# Output resistance of a GaAs pHEMT cascode

## Circuit and conventions

I stack two n-channel pHEMTs on a GaAs substrate. The lower one, device 1, has its source at ground and its gate at a fixed bias. Its drain is joined to the source of device 2 at the middle node $x$. The gate of device 2 is held at a fixed potential $V_{G2}$, and its drain is the output node $o$.

I let the potential beneath the channels act as a second gate, and hold this back plane at a fixed potential $V_B$. Neither the gates nor the back plane carry current in the basic model.

Node voltages are measured from ground. Drain currents count positive into the drain, and the output current $I$ counts positive into node $o$ from outside. Capital letters are total quantities, small letters are increments about the operating point. The incremental parameters are

- $r_{o1}$ and $r_{o2}$, the drain–source resistances at fixed gate–source and back–source voltage;
- $g_{m2}$, the derivative of the drain current of device 2 with respect to its gate–source voltage;
- $g_{mb2}$, the derivative of the same current with respect to its back–source voltage.

In each derivative the other two voltages of the device are held fixed. I abbreviate $G_2=g_{m2}+g_{mb2}$. The quantity I want is

$$R_{\text{out}}=\frac{dV_o}{dI}$$

with both gates and the back plane held fixed, and without the load. The claim is

$$\boxed{R_{\text{out}}=r_{o1}+r_{o2}+(g_{m2}+g_{mb2})\,r_{o1}r_{o2}}$$

Grouped differently, this is $r_{o2}+(1+G_2r_{o2})\,r_{o1}$. The lower resistance is multiplied by one plus the upper gain $G_2r_{o2}$, and the upper resistance is added once.

## Route A: differentiate the static curves

This route starts from the full static characteristics and needs no equivalent circuit.

With its gate and back potentials fixed, device 1 carries a current that depends on $V_x$ alone:

$$I=f_1(V_x).$$

Device 2 carries a current set by its three voltages:

$$I=f_2(V_{G2}-V_x,\;V_B-V_x,\;V_o-V_x).$$

The same $I$ stands in both lines because no current leaves at node $x$.

I take $I$ as the independent variable and ask how both node voltages must move when it changes. The first equation gives

$$1=f_1'(V_x)\frac{dV_x}{dI}=\frac{1}{r_{o1}}\frac{dV_x}{dI}
\quad\Longrightarrow\quad \frac{dV_x}{dI}=r_{o1}.$$

For the second equation I use the chain rule. A rise of $V_x$ lowers all three arguments of $f_2$, while a rise of $V_o$ raises the last one:

$$1=-g_{m2}\frac{dV_x}{dI}-g_{mb2}\frac{dV_x}{dI}
+\frac{1}{r_{o2}}\left(\frac{dV_o}{dI}-\frac{dV_x}{dI}\right).$$

I insert $dV_x/dI=r_{o1}$ and multiply by $r_{o2}$:

$$r_{o2}=-G_2r_{o1}r_{o2}+\frac{dV_o}{dI}-r_{o1}.$$

Solving for the output derivative,

$$\frac{dV_o}{dI}=r_{o1}+r_{o2}+G_2r_{o1}r_{o2},$$

which is the claim.

The chain rule also shows the mechanism. Extra current lifts node $x$, and the lift reduces the gate–source and back–source voltages of device 2. The drain–source voltage of device 2 must then grow enough to restore the current lost through both controls, as well as to supply the extra current.

## Route B: return ratio of the upper transistor

This route starts from a linear incremental circuit and treats device 2 as a feedback loop. I first derive the relation between port resistance and return ratio, known as Blackman's formula, for one controlled current source.

### The port relation

Take a linear one-port with current $i$ and voltage $v$. Inside it sits one controlled source of current $s=Gu$, where $u$ is a voltage in the network. For the moment I regard $s$ as independent. Superposition gives

$$v=R_0i+bs,\qquad u=ci+ds,$$

with constants $R_0,b,c,d$. Here $R_0$ is the port resistance with the controlled source switched off.

Restoring $s=Gu$ gives $s=Gci/(1-Gd)$, hence

$$R=\frac{v}{i}=R_0+\frac{Gbc}{1-Gd}.$$

The return ratio $T$ is defined by setting the source to an independent value $s$, finding the current $Gu$ that the control would call for, and taking $T=-Gu/s$.

With the port open, $i=0$ and $u=ds$, so

$$T_{\text{oc}}=-Gd.$$

With the port shorted, $v=0$ and $i=-bs/R_0$, so

$$T_{\text{sc}}=-G\left(d-\frac{bc}{R_0}\right).$$

Therefore

$$R_0\,\frac{1+T_{\text{sc}}}{1+T_{\text{oc}}}
=\frac{R_0(1-Gd)+Gbc}{1-Gd}=R.$$

### Three small experiments on the cascode

Both gates and the back plane are at incremental ground. Device 1 is then the resistor $r_{o1}$ from $x$ to ground. Device 2 is $r_{o2}$ between $o$ and $x$, in parallel with a source whose current flows from $o$ to $x$:

$$s=g_{m2}(0-v_x)+g_{mb2}(0-v_x)=G_2u,\qquad u=-v_x.$$

**Source switched off.** The two resistors are in series, so $R_0=r_{o1}+r_{o2}$.

**Port open.** The independent current $s$ leaves node $o$ and enters node $x$. No outside current reaches $o$, so all of $s$ returns through $r_{o2}$. Nothing is left to flow through $r_{o1}$, and $v_x=0$. Thus $T_{\text{oc}}=0$.

**Port shorted.** Node $o$ is at ground, and $s$ entering node $x$ sees both resistors in parallel:

$$v_x=s\,\frac{r_{o1}r_{o2}}{r_{o1}+r_{o2}},\qquad
T_{\text{sc}}=-\frac{G_2(-v_x)}{s}=\frac{G_2r_{o1}r_{o2}}{r_{o1}+r_{o2}}.$$

The port relation then yields

$$R_{\text{out}}=(r_{o1}+r_{o2})\left(1+\frac{G_2r_{o1}r_{o2}}{r_{o1}+r_{o2}}\right)
=r_{o1}+r_{o2}+G_2r_{o1}r_{o2}.$$

This is the claim again, now read as a series resistance multiplied by a feedback factor.

## What each route assumes

Both routes hold the two gate potentials, the back plane and the source of device 1 fixed. Both also exclude current through the gates and the back plane.

**Route A** assumes

- static operation, so that terminal voltages determine the currents;
- one common current through both channels;
- characteristics $f_1,f_2$ that are differentiable at the operating point;
- finite, positive $r_{o1}$ and $r_{o2}$.

It doesn't assume a square law, saturation or matched transistors. Its result is a slope at one operating point. For a finite output swing the parameters must be followed along the curve.

**Route B** assumes

- an incremental circuit that is already linear, with its element values given;
- superposition;
- nonzero $R_0$ and $1+T_{\text{oc}}$, which hold here because $R_0=r_{o1}+r_{o2}>0$ and $T_{\text{oc}}=0$.

It doesn't need the static curves from which the element values came. Its algebra also survives if the increments are phasors and the two resistances become impedances $Z_1,Z_2$. The result is then $Z_1+Z_2+G_2Z_1Z_2$, provided that the controlled source follows $v_x$ without delay.

If the back plane of device 2 is tied to its source instead of a fixed potential, its back–source voltage cannot change. The $g_{mb2}$ term then drops out of either derivation.

## A model operating point

To test the slope against complete curves, I give both transistors the model characteristic

$$f=\beta\,(V_{GS}+V_P+\kappa V_{BS})^2(1+\lambda V_{DS})\tanh(\alpha V_{DS}).$$

The assumed parameters are $\beta=$ 100 mA/V², $V_P=$ 0.5 V, $\kappa=$ 0.1, $\lambda=$ 0.1 V⁻¹ and $\alpha=$ 4 V⁻¹. All numbers below belong to this model stage.

The lower gate sits 0.2 V below ground, the upper gate at 0.9 V, the output at 3 V and the back plane at ground. Equating the two drain currents gives $V_x=$ 1.01 V and $I=$ 9.90 mA. Both gate–source voltages are negative at this point.

Differentiating the model gives, for either transistor at its own $V_{DS}$,

$$\frac1{r_o}=I\left[\frac{\lambda}{1+\lambda V_{DS}}+\frac{2\alpha}{\sinh(2\alpha V_{DS})}\right],$$

$$g_m=\frac{2I}{V_{GS}+V_P+\kappa V_{BS}},\qquad g_{mb}=\kappa g_m.$$

For device 2 these are $g_{m2}=$ 68.9 mS and $g_{mb2}=$ 6.89 mS. The contributions to the output resistance are:

| Term | Value (kΩ) |
|---|---:|
| $r_{o1}$ | 1.05 |
| $r_{o2}$ | 1.21 |
| $g_{m2}r_{o1}r_{o2}$ | 88.0 |
| $g_{mb2}r_{o1}r_{o2}$ | 8.80 |
| $R_{\text{out}}$ | 99.1 |

The product terms together exceed the sum of the two bare resistances.

The output resistance climbs steeply as $V_o$ rises and then flattens, while the sum of the two bare resistances stays below it over the whole range. Both are plotted against $V_o$, with $V_x$ solved anew at each point. The lower gate is held 0.2 V below ground, the upper gate at 0.9 V and the back plane at ground.

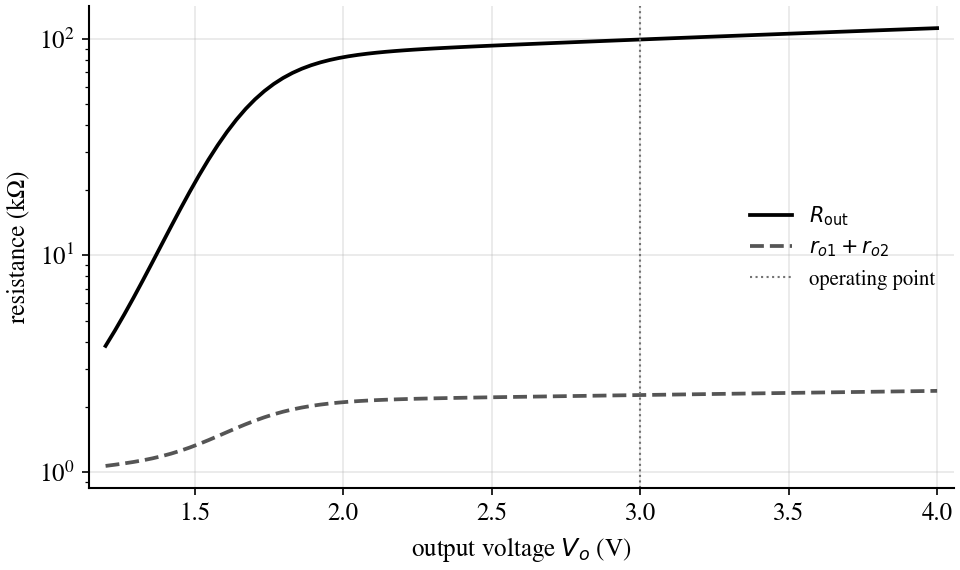

For a check that uses no incremental parameter, I move the output by 10 mV to either side of its bias and solve the nonlinear current balance anew each time. The ratio of voltage change to current change is 99.1 kΩ.

## What the gain stage gains

Let a signal $v_i$ drive the gate of device 1, whose transconductance is $g_{m1}$. With the output open, no incremental current can pass through device 2. The lower transistor then gives $v_x=-g_{m1}r_{o1}v_i$. Zero current in device 2 requires

$$0=\frac{v_o-v_x}{r_{o2}}-G_2v_x
\quad\Longrightarrow\quad v_o=(1+G_2r_{o2})v_x.$$

So the open-circuit gain is $-g_{m1}r_{o1}(1+G_2r_{o2})$. Thévenin's theorem for this linear circuit adds a load of incremental resistance $R_L$:

$$\frac{v_o}{v_i}=-g_{m1}r_{o1}(1+G_2r_{o2})\frac{R_L}{R_{\text{out}}+R_L}.$$

With an assumed $R_L=$ 10 kΩ, the gain magnitude is 592. Device 1 alone, at the same operating point and with the same incremental load, has the magnitude $g_{m1}r_{o1}R_L/(r_{o1}+R_L)=$ 63.0. The load resistance limits the improvement: the open-circuit gain rises by the factor 92.8, the loaded gain by 9.40.

Into a shorted output, the signal current per input volt has magnitude

$$\frac{g_{m1}r_{o1}(1+G_2r_{o2})}{R_{\text{out}}}
=g_{m1}\left(1-\frac{r_{o2}}{R_{\text{out}}}\right).$$

The cascode therefore increases the voltage gain through its output resistance, while its short-circuit transconductance is slightly below $g_{m1}$ in this model, at 0.988 of it.

## Leakage and capacitance at the two nodes

Now I relax the condition of zero gate current. An incremental admittance $y_x$ between the upper gate and node $x$ lies in parallel with $r_{o1}$, because the gate is at incremental ground. An admittance $y_o$ between the upper gate and the output lies directly across the port. Hence

$$Z_{\text{out}}=\left[y_o+\left(r_{o2}+\frac{(1+G_2r_{o2})r_{o1}}{1+y_xr_{o1}}\right)^{-1}\right]^{-1}.$$

For a purely resistive gate–drain leakage path and $y_x=0$, the output resistance is the parallel combination of that path and $R_{\text{out}}$. An assumed leakage resistance of 200 kΩ reduces the model's output resistance to 66.2 kΩ. Increasing the upper gain cannot raise the output resistance above the leakage resistance.

For a capacitance $C_x$ from node $x$ to incremental ground, I set $y_x=j\omega C_x$ and $y_o=0$. The multiplied part of the impedance falls to $1/\sqrt2$ of its static magnitude at

$$f_x=\frac{1}{2\pi r_{o1}C_x}.$$

An assumed $C_x=$ 100 fF gives $f_x=$ 1.51 GHz. The multiplication factor doesn't enter $f_x$, since the capacitance shunts $r_{o1}$ before the upper transistor multiplies it.

## Source access resistance

Finally I place a resistance $R_S$ in series with each transistor's source and let the incremental parameters describe the intrinsic transistors. Device 1 with its source resistor has the same topology as the cascode, with $R_S$ in the place of the lower transistor. Its resistance is therefore

$$r_1'=r_{o1}+R_S+G_1r_{o1}R_S,\qquad G_1=g_{m1}+g_{mb1}.$$

The intrinsic source of device 2 sees $r_1'+R_S$ to ground. Applying the result once more gives

$$R_{\text{out}}'=r_{o2}+(1+G_2r_{o2})(r_1'+R_S).$$

I keep the incremental values of the model point as fixed inputs and assume $R_S=$ 5 Ω. The output resistance then becomes 136 kΩ. Both access resistances raise it: the lower one through the gain of device 1 as well as that of device 2, the upper one through the gain of device 2.